# How a small tilt changes the biaxial modulus of a (001) film

For a cubic film under equal in-plane elastic strain $e$, with no traction on its surface, the biaxial modulus $M$ (in-plane stress divided by $e$) is

$$M_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},\qquad M_{111}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}.$$

Both formulas assume that the named crystal axis lies exactly along the film normal $\mathbf n$. Here that assumption is dropped for (001) texture.

## Where alignment enters

Components refer to the cube axes, and shear strains are tensor components. Any strain with in-plane part $e$ has the form

$$\varepsilon=e\,I+\tfrac12(\mathbf n\mathbf b^T+\mathbf b\mathbf n^T).$$

**Predict:** which condition fixes the vector $\mathbf b$?

Zero surface traction does. With $Q=C_{11}+2C_{12}$ and $A=C_{11}-C_{12}-2C_{44}$, Hooke's law gives

$$Qe\,\mathbf n+\Gamma\mathbf b=0,\qquad \Gamma_{ij}=(C_{44}+A n_i^2)\delta_{ij}+(C_{12}+C_{44})n_in_j .$$

For $\mathbf n=[001]$, $\Gamma\mathbf n=C_{11}\mathbf n$, so $\mathbf b$ is parallel to $\mathbf n$. This is where alignment enters: a general tilt adds shear.

The stress has trace $Q(3e+\mathbf n\cdot\mathbf b)$ and no normal component along $\mathbf n$. Half the trace, divided by $e$, is therefore the mean in-plane modulus:

$$M=\frac Q2\left(3-Q\,\mathbf n^T\Gamma^{-1}\mathbf n\right).$$

Now let every columnar grain have its [001] axis tilted by $\theta$ from the film normal. Take each grain as uniformly strained, with the same $e$ and zero surface traction, and let rotations about the film normal be uniformly distributed. The averaged in-plane stress is then isotropic, with modulus equal to the grain average of $M$.

## The first correction

**Predict:** does the correction start at $\theta$ or $\theta^2$?

The Sherman–Morrison formula gives

$$\mathbf n^T\Gamma^{-1}\mathbf n=\frac{S}{1+(C_{12}+C_{44})S},\qquad S=\sum_i\frac{n_i^2}{C_{44}+A n_i^2}.$$

Only squares of the $n_i$ appear, so the correction starts at $\theta^2$. Put $D=C_{11}-C_{12}-C_{44}\ne0$. Since $n_1^2+n_2^2=\sin^2\theta$,

$$S=\frac1D+\theta^2\left(\frac1{C_{44}}-\frac{C_{44}}{D^2}\right)+O(\theta^4).$$

Using $D+C_{12}+C_{44}=C_{11}$ and $D^2-C_{44}^2=A(C_{11}-C_{12})$,

$$\boxed{M=M_{001}-\frac{(C_{11}+2C_{12})^2(C_{11}-C_{12})A}{2C_{44}C_{11}^2}\,\theta^2+O(\theta^4)}$$

with $\theta$ in radians. The tilt direction drops out at this order.

## Size in a TiN hard mask

Give the model film the compiled bulk constants $C_{11}=$ 625 GPa, $C_{12}=$ 165 GPa and $C_{44}=$ 163 GPa (X. Wang et al. 2016, temperature not stated). Assume a tilt of 5°.

**Predict:** does tilt stiffen or soften this film?

Here $A=$ 134 GPa is positive, as are $C_{44}$ and $C_{11}-C_{12}$, so the film softens.

The $\theta^2$ curve falls below both full curves at larger tilt, so the expansion then overstates the softening. Plotted is $M$ against $\theta$ with the TiN constants held fixed, from the unexpanded formula for tilts toward [100] and [110] and from the boxed result without its $O(\theta^4)$ term. Near $\theta=0$ all three curves merge, while farther out the two tilt directions separate.

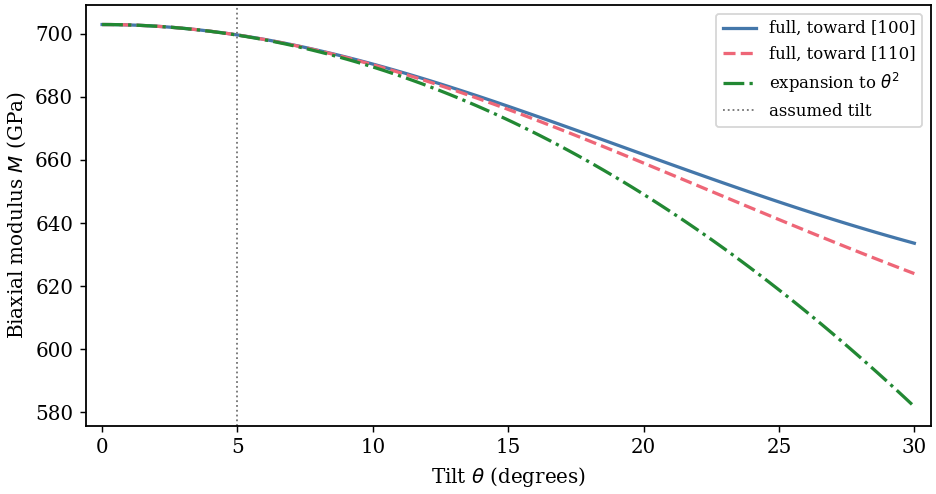

| Quantity | Value |
|---|---:|
| Aligned modulus $M_{001}$ | 703 GPa |
| First correction | −3.36 GPa |
| Correction relative to $M_{001}$ | −0.48 % |
| Change from the unexpanded formula, tilt toward [100] | −3.30 GPa |

If substrate curvature supplies the mean film stress $\bar\sigma$, the elastic strain is $e=\bar\sigma/M$. To first order, the tilt therefore raises the inferred strain by the same fraction by which it lowers $M$.